\section*{Question}

\textbf{How should the misclosure of a thermochemical cycle be shared among its legs?}

I have independent values, each with a standard uncertainty, for the enthalpies of three reactions: the oxidation of silicon to solid SiO$_2$, the reaction of silicon with SiO$_2$ to give SiO vapour, and the formation of SiO vapour from the elements. By Hess's law a combination of the three should vanish, but with my values it does not. I need one consistent set for a volatility diagram.

Should I take a third of the discrepancy from each reaction, or put all of it on the least certain one? What uncertainties do the corrected values have? And how do I treat the reaction that enters the cycle twice? I would like a derivation.

\section*{Answer}

Share the discrepancy in proportion to the variances. If the legs have variances $s_i^2$ and their enthalpies sum to $d$ instead of zero, least squares changes leg $i$ by $-d\,s_i^2/\sum_j s_j^2$ and lowers its variance to $s_i^2\,(1-s_i^2/\sum_j s_j^2)$. The adjusted values are correlated, and their covariances enter the uncertainty of any enthalpy formed from several of them.

\subsection*{Premises}

\textbf{The cycle.} There are $n\ge 2$ legs. Each leads from one state to the next, and the last returns to the first state. A state is a specified collection of substances in their standard states at one common temperature. Each leg is written in the direction of travel, with the amounts of substance that the cycle requires. Its true enthalpy $h_i$ is the enthalpy of its final state minus that of its initial state, per mole of reaction as written. Enthalpy is a state function, so
\begin{equation}\label{eq:hess}
\sum_{i=1}^{n} h_i=0 .
\end{equation}
This is Hess's law. We use no other information about the $h_i$ apart from the readings.

\textbf{The readings.} For each leg there is one reading $y_i=h_i+e_i$. The errors $e_i$ are independent, have zero mean, and have known finite variances $s_i^2>0$:
\begin{equation}\label{eq:errors}
\mathrm{E}[e_i]=0,\qquad \mathrm{E}[e_ie_j]=s_i^2\,\delta_{ij}.
\end{equation}
Here $\mathrm{E}$ is the mean over repetitions of the whole set of measurements, and $\delta_{ij}$ is the Kronecker delta. A standard uncertainty means a standard deviation. No shape of the error distribution is assumed before Step 7.

\textbf{The criterion.} The adjusted enthalpies $\hat h_i$ are the values of the trial variables $x_i$ that minimise
\begin{equation}\label{eq:chi}
\chi^2=\sum_i\frac{(x_i-y_i)^2}{s_i^2}
\qquad\text{subject to}\qquad \sum_i x_i=0 .
\end{equation}
Step 5 justifies the weights $1/s_i^2$.

\subsection*{Step 1: the misclosure}

Define the misclosure $d$, the total variance $S$ and the variance fractions $w_i$ by
\begin{equation}\label{eq:defs}
d=\sum_i y_i,\qquad S=\sum_j s_j^2,\qquad w_i=\frac{s_i^2}{S}.
\end{equation}
There are at least two legs and each variance is positive, so $0<w_i<1$; the fractions sum to one. By \eqref{eq:hess} the true enthalpies cancel from $d$, leaving $d=\sum_i e_i$. Thus the sum of the errors is known, although the separate errors are not. Taking means with \eqref{eq:errors} gives
\begin{equation}\label{eq:moments}
\begin{aligned}
\mathrm{E}[d]&=0,\\
\mathrm{Var}(d)&=\sum_{i,j}\mathrm{E}[e_ie_j]=S,\\
\mathrm{Cov}(y_i,d)&=\sum_j\mathrm{E}[e_ie_j]=s_i^2 .
\end{aligned}
\end{equation}

\subsection*{Step 2: the constrained minimum}

Introduce a Lagrange multiplier, written $2\lambda$, and form
\begin{equation}
L=\sum_i\frac{(x_i-y_i)^2}{s_i^2}+2\lambda\sum_i x_i .
\end{equation}
Setting each derivative to zero gives
\begin{equation}
\frac{\partial L}{\partial x_i}=\frac{2(x_i-y_i)}{s_i^2}+2\lambda=0,
\qquad\text{so}\qquad x_i=y_i-\lambda s_i^2 .
\end{equation}
Summing over $i$ and imposing the constraint gives $0=d-\lambda S$. Hence $\lambda=d/S$ and
\begin{equation}\label{eq:shift}
\boxed{\;\hat h_i-y_i=-w_i\,d=-\,d\,\frac{s_i^2}{\sum_j s_j^2}\;}
\end{equation}

To show that this stationary point is the minimum, write any other set that closes the cycle as $x_i=\hat h_i+z_i$, with $\sum_i z_i=0$. Then $x_i-y_i=z_i-d\,s_i^2/S$, and expanding the squares in \eqref{eq:chi} gives
\begin{equation}\label{eq:square}
\chi^2=\sum_i\frac{z_i^2}{s_i^2}-\frac{2d}{S}\sum_i z_i+\frac{d^2}{S^2}\sum_i s_i^2
=\frac{d^2}{S}+\sum_i\frac{z_i^2}{s_i^2}.
\end{equation}
The last sum is positive unless every $z_i$ vanishes. So \eqref{eq:shift} is the unique global minimum, and $\chi^2_{\min}=d^2/S$.

Every correction has the sign opposite to $d$, and the corrections add up to $-d$. Your two proposals are special cases. Equal variances give each leg the correction $-d/n$. If one variance grows without bound while the others stay fixed, its fraction tends to one and that leg takes the whole misclosure.

\subsection*{Step 3: variances and covariances}

The error of an adjusted value is
\begin{equation}\label{eq:adjerr}
\hat h_i-h_i=e_i-w_i\sum_j e_j .
\end{equation}
The $w_i$ are fixed numbers, so this has zero mean: the adjusted values are unbiased. To find their covariances, expand $\hat h_i=y_i-w_id$ and insert \eqref{eq:errors} and \eqref{eq:moments}:
\begin{equation}
\begin{aligned}
\mathrm{Cov}(\hat h_i,\hat h_j)
&=\mathrm{Cov}(y_i,y_j)-w_j\,\mathrm{Cov}(y_i,d)\\
&\quad-w_i\,\mathrm{Cov}(y_j,d)+w_iw_j\,\mathrm{Var}(d)\\
&=s_i^2\delta_{ij}-w_js_i^2-w_is_j^2+w_iw_jS .
\end{aligned}
\end{equation}
Each of the last three terms has magnitude $s_i^2s_j^2/S$. Two are subtracted and one is added, so
\begin{equation}\label{eq:cov}
\mathrm{Cov}(\hat h_i,\hat h_j)=s_i^2\delta_{ij}-\frac{s_i^2s_j^2}{S}.
\end{equation}
For $i=j$ this is the adjusted variance, which we call $\hat s_i^2$:
\begin{equation}\label{eq:var}
\boxed{\;\hat s_i^2=s_i^2(1-w_i)=s_i^2\left(1-\frac{s_i^2}{\sum_j s_j^2}\right)\;}
\end{equation}
A leg therefore loses the same fraction of its variance as it takes of the misclosure. The value of $d$ does not appear in \eqref{eq:var}, so the reduction is the same when the readings happen to close the cycle.

For $i\ne j$, dividing \eqref{eq:cov} by $\hat s_i\hat s_j$ gives the correlation coefficient
\begin{equation}\label{eq:rho}
\rho_{ij}=-\sqrt{\frac{w_iw_j}{(1-w_i)(1-w_j)}} ,
\end{equation}
which is negative. Summing \eqref{eq:cov} over $j$ gives $s_i^2-s_i^2=0$. The sum of the adjusted legs thus has zero variance, as the constraint requires.

\subsection*{Step 4: why the variance falls}

The cycle supplies two estimates of $h_i$. One is the direct reading $y_i$. The other follows the remaining legs backwards:
\begin{equation}
y_i'=-\sum_{j\ne i}y_j=y_i-d,\qquad \mathrm{Var}(y_i')=S-s_i^2 .
\end{equation}
By \eqref{eq:hess} its mean is $h_i$, and it is independent of $y_i$ because the two share no reading. Equations \eqref{eq:shift} and \eqref{eq:var} can be rewritten as
\begin{equation}\label{eq:routes}
\hat h_i=(1-w_i)\,y_i+w_i\,y_i',\qquad
\frac{1}{\hat s_i^2}=\frac{1}{s_i^2}+\frac{1}{S-s_i^2}.
\end{equation}
The two weights are in the ratio $(S-s_i^2):s_i^2$. The adjusted value is therefore the mean of the two routes, weighted by their inverse variances, and its variance is smaller than that of either route.

\subsection*{Step 5: derived enthalpies and the choice of weights}

Suppose we want $Q=\sum_i a_ih_i$, with given coefficients $a_i$. Consider any linear estimate $\tilde Q=b_0+\sum_i b_iy_i$, with fixed coefficients, that is unbiased for all $h_i$ obeying \eqref{eq:hess}. This means
\begin{equation}
b_0+\sum_i(b_i-a_i)\,h_i=0
\end{equation}
for all such $h_i$. Taking every $h_i=0$ gives $b_0=0$. Taking $h_i=-h_j\ne0$, with the others zero, gives $b_i-a_i=b_j-a_j$ for each pair. Call this common difference $-k$. Then
\begin{equation}
\tilde Q=\sum_i a_iy_i-k\,d .
\end{equation}
With $P=\sum_i a_is_i^2$, equations \eqref{eq:errors} and \eqref{eq:moments} give
\begin{equation}\label{eq:anyk}
\begin{aligned}
\mathrm{Var}(\tilde Q)&=\sum_i a_i^2s_i^2-2kP+k^2S\\
&=\sum_i a_i^2s_i^2-\frac{P^2}{S}+S\left(k-\frac{P}{S}\right)^2 .
\end{aligned}
\end{equation}
The minimum lies at $k=P/S=\sum_i a_iw_i$, where the estimate becomes $\sum_i a_i(y_i-w_id)$. The linear unbiased estimate of least variance is thus built from the least-squares values:
\begin{equation}\label{eq:Q}
\hat Q=\sum_i a_i\hat h_i,\qquad
\mathrm{Var}(\hat Q)=\sum_i a_i^2s_i^2-\frac{1}{S}\Bigl(\sum_i a_is_i^2\Bigr)^2 .
\end{equation}
This justifies the weights in \eqref{eq:chi}. For a single leg, $P/S=w_i$, and equal sharing corresponds to $k=1/n$. By \eqref{eq:anyk} equal sharing gives the variance
\begin{equation}\label{eq:equal}
s_{i,\mathrm{eq}}^2=\hat s_i^2+S\left(\frac1n-w_i\right)^2 ,
\end{equation}
which exceeds $\hat s_i^2$ unless $w_i=1/n$.

Adding one constant to all the $a_i$ amounts to adding a multiple of the whole cycle to the reaction. Since $\sum_i\hat h_i=0$, this changes neither $\hat Q$ nor its variance. After the adjustment, both are independent of the route taken through the cycle.

\subsection*{Step 6: stoichiometric multipliers}

Let the reactions as measured have true enthalpies $H_i$, independent readings $Y_i$ and variances $\sigma_i^2$. Let them close the cycle with nonzero multipliers $\nu_i$, negative for a reversed reaction, so that $\sum_i\nu_iH_i=0$. The legs are then $y_i=\nu_iY_i$, with $s_i^2=\nu_i^2\sigma_i^2$, and
\begin{equation}
d=\sum_i\nu_iY_i,\qquad S=\sum_i\nu_i^2\sigma_i^2 .
\end{equation}
The factor $\nu_i^2$ cancels between numerator and denominator in each term of $\chi^2$, so the minimisation is the same problem. Dividing \eqref{eq:shift} by $\nu_i$ and \eqref{eq:var} by $\nu_i^2$ gives
\begin{equation}\label{eq:nu}
\hat H_i=Y_i-\frac{\nu_i\sigma_i^2}{S}\,d,\qquad
\hat\sigma_i^2=\sigma_i^2\left(1-\frac{\nu_i^2\sigma_i^2}{S}\right).
\end{equation}
A reaction that enters twice contributes $4\sigma_i^2$ to $S$, because doubling one reading also doubles its error.

\subsection*{Step 7: judging the size of the misclosure}

By \eqref{eq:moments}, $\chi^2_{\min}=d^2/S$ has mean one. Now add the premise that the errors are Gaussian. Then $d$, a sum of independent Gaussian variables, is Gaussian with zero mean and variance $S$. The probability of a misclosure at least as large in magnitude as the one found is
\begin{equation}\label{eq:p}
p=\frac{2}{\sqrt{2\pi}}\int_{|d|/\sqrt S}^{\infty}e^{-t^2/2}\,\mathrm{d}t
=\mathrm{erfc}\!\left(\frac{|d|}{\sqrt{2S}}\right).
\end{equation}
If the errors instead have nonzero means $\beta_i$, the mean of $d$ becomes $\sum_j\beta_j$, and by \eqref{eq:adjerr} leg $i$ acquires the bias $\beta_i-w_i\sum_j\beta_j$. A bias in one reading then spreads to every leg. Biases that sum to zero leave $d$ unchanged and pass undiminished into the adjusted values.

\subsection*{Numerical illustration: Si, SiO$_2$ and SiO vapour}

Your three reactions are
\begin{equation}
\begin{aligned}
&\text{R1:} & \mathrm{Si(s)}+\mathrm{O_2(g)}&\to\mathrm{SiO_2(s)},\\
&\text{R2:} & \mathrm{Si(s)}+\mathrm{SiO_2(s)}&\to 2\,\mathrm{SiO(g)},\\
&\text{R3:} & \mathrm{Si(s)}+\tfrac12\,\mathrm{O_2(g)}&\to\mathrm{SiO(g)},
\end{aligned}
\end{equation}
with the same solid form of SiO$_2$ in R1 and R2. As a model data set, take the assumed round readings $Y_1=-910$, $Y_2=700$ and $Y_3=-100$ kJ/mol, with assumed independent Gaussian errors of standard deviations $\sigma_1=2$, $\sigma_2=6$ and $\sigma_3=5$ kJ/mol. All results below belong to this model data set and are not measured properties of the substances.

The cycle is
\begin{equation}
2\,\mathrm{Si}+\mathrm{O_2}\;\to\;\mathrm{Si}+\mathrm{SiO_2}\;\to\;2\,\mathrm{SiO}\;\to\;2\,\mathrm{Si}+\mathrm{O_2}.
\end{equation}
Its third leg is R3 reversed and doubled, so $(\nu_1,\nu_2,\nu_3)=(1,1,-2)$. The misclosure and its standard deviation are
\begin{equation}
\begin{aligned}
d&=Y_1+Y_2-2Y_3=-10.0\ \mathrm{kJ/mol},\\
\sqrt S&=\sqrt{\sigma_1^2+\sigma_2^2+4\sigma_3^2}=11.8\ \mathrm{kJ/mol}.
\end{aligned}
\end{equation}
The misclosure is smaller in magnitude than its standard deviation, with $\chi^2_{\min}=0.714$ and, from \eqref{eq:p}, $p=0.40$. Equations \eqref{eq:shift} and \eqref{eq:var} give the following values, all in kJ/mol except the pure numbers $w_i$.

\begin{center}
\begin{tabular}{crrrrrr}
\hline
Leg & $y_i$ & $s_i$ & $w_i$ & $-w_id$ & $\hat h_i$ & $\hat s_i$\\
\hline
1 & $-910.0$ & $2.0$ & $0.029$ & $0.29$ & $-909.71$ & $1.97$\\
2 & $700.0$ & $6.0$ & $0.257$ & $2.57$ & $702.57$ & $5.17$\\
3 & $200.0$ & $10.0$ & $0.714$ & $7.14$ & $207.14$ & $5.35$\\
\hline
\end{tabular}
\end{center}

The adjusted legs sum to zero, and leg 3 takes the largest correction. By \eqref{eq:nu}, the model's formation enthalpy of SiO vapour becomes $-103.6\pm2.7$ kJ/mol. By \eqref{eq:equal}, giving each leg a third of the misclosure would leave leg 1 with a standard uncertainty of $4.11$ kJ/mol, larger than that of its unadjusted reading.

The standard uncertainty of the formation enthalpy $H_3$ of SiO vapour is plotted against $\sigma_3$ for four estimates, with $\sigma_1=2$ and $\sigma_2=6$ kJ/mol held fixed. The least-squares curve lies below both routes: it follows the direct reading when $\sigma_3$ is small, and levels off at the $3.16$ kJ/mol of the route through R1 and R2 when $\sigma_3$ is large. Equal sharing touches this curve only at $\sigma_3=2.24$ kJ/mol, where $w_3=1/3$, and towards either end it does worse than the better route alone.

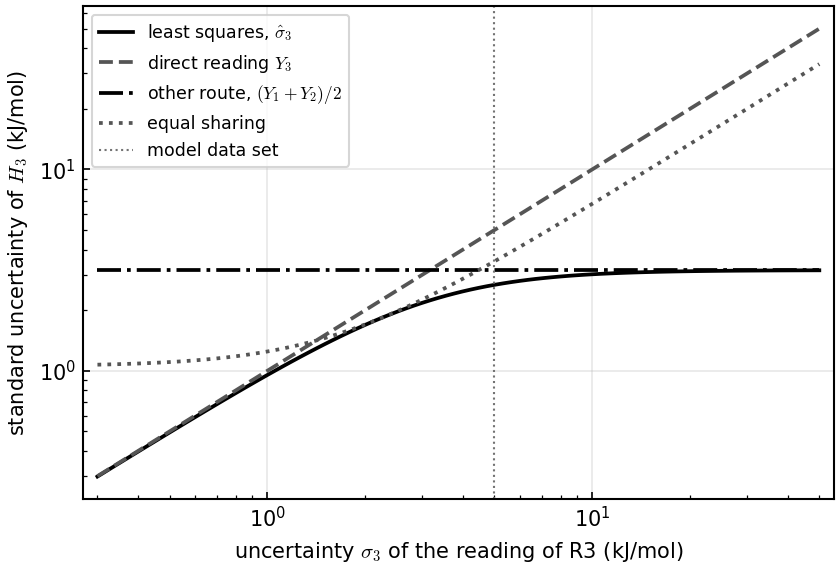

Finally, consider the evaporation of the oxide,
\begin{equation}
\mathrm{SiO_2(s)}\to\mathrm{SiO(g)}+\tfrac12\,\mathrm{O_2(g)} .
\end{equation}
It equals R3 minus R1, with leg coefficients $a=(-1,0,-\tfrac12)$. It also equals half of R2 minus half of R1, with $a=(-\tfrac12,\tfrac12,0)$. The raw readings give $810.0$ kJ/mol by the first route and $805.0$ kJ/mol by the second.

The adjusted legs have, by \eqref{eq:rho}, the correlations $\rho_{12}=-0.10$, $\rho_{13}=-0.27$ and $\rho_{23}=-0.93$. Treating them as independent would assign two different uncertainties to the same quantity, $3.32$ and $2.77$ kJ/mol. Equation \eqref{eq:Q} includes the covariances. Since the two sets of coefficients differ by the constant $\tfrac12$, it gives the same result by both routes:
\begin{equation}
\hat Q=(806.14\pm2.86)\ \mathrm{kJ/mol}.
\end{equation}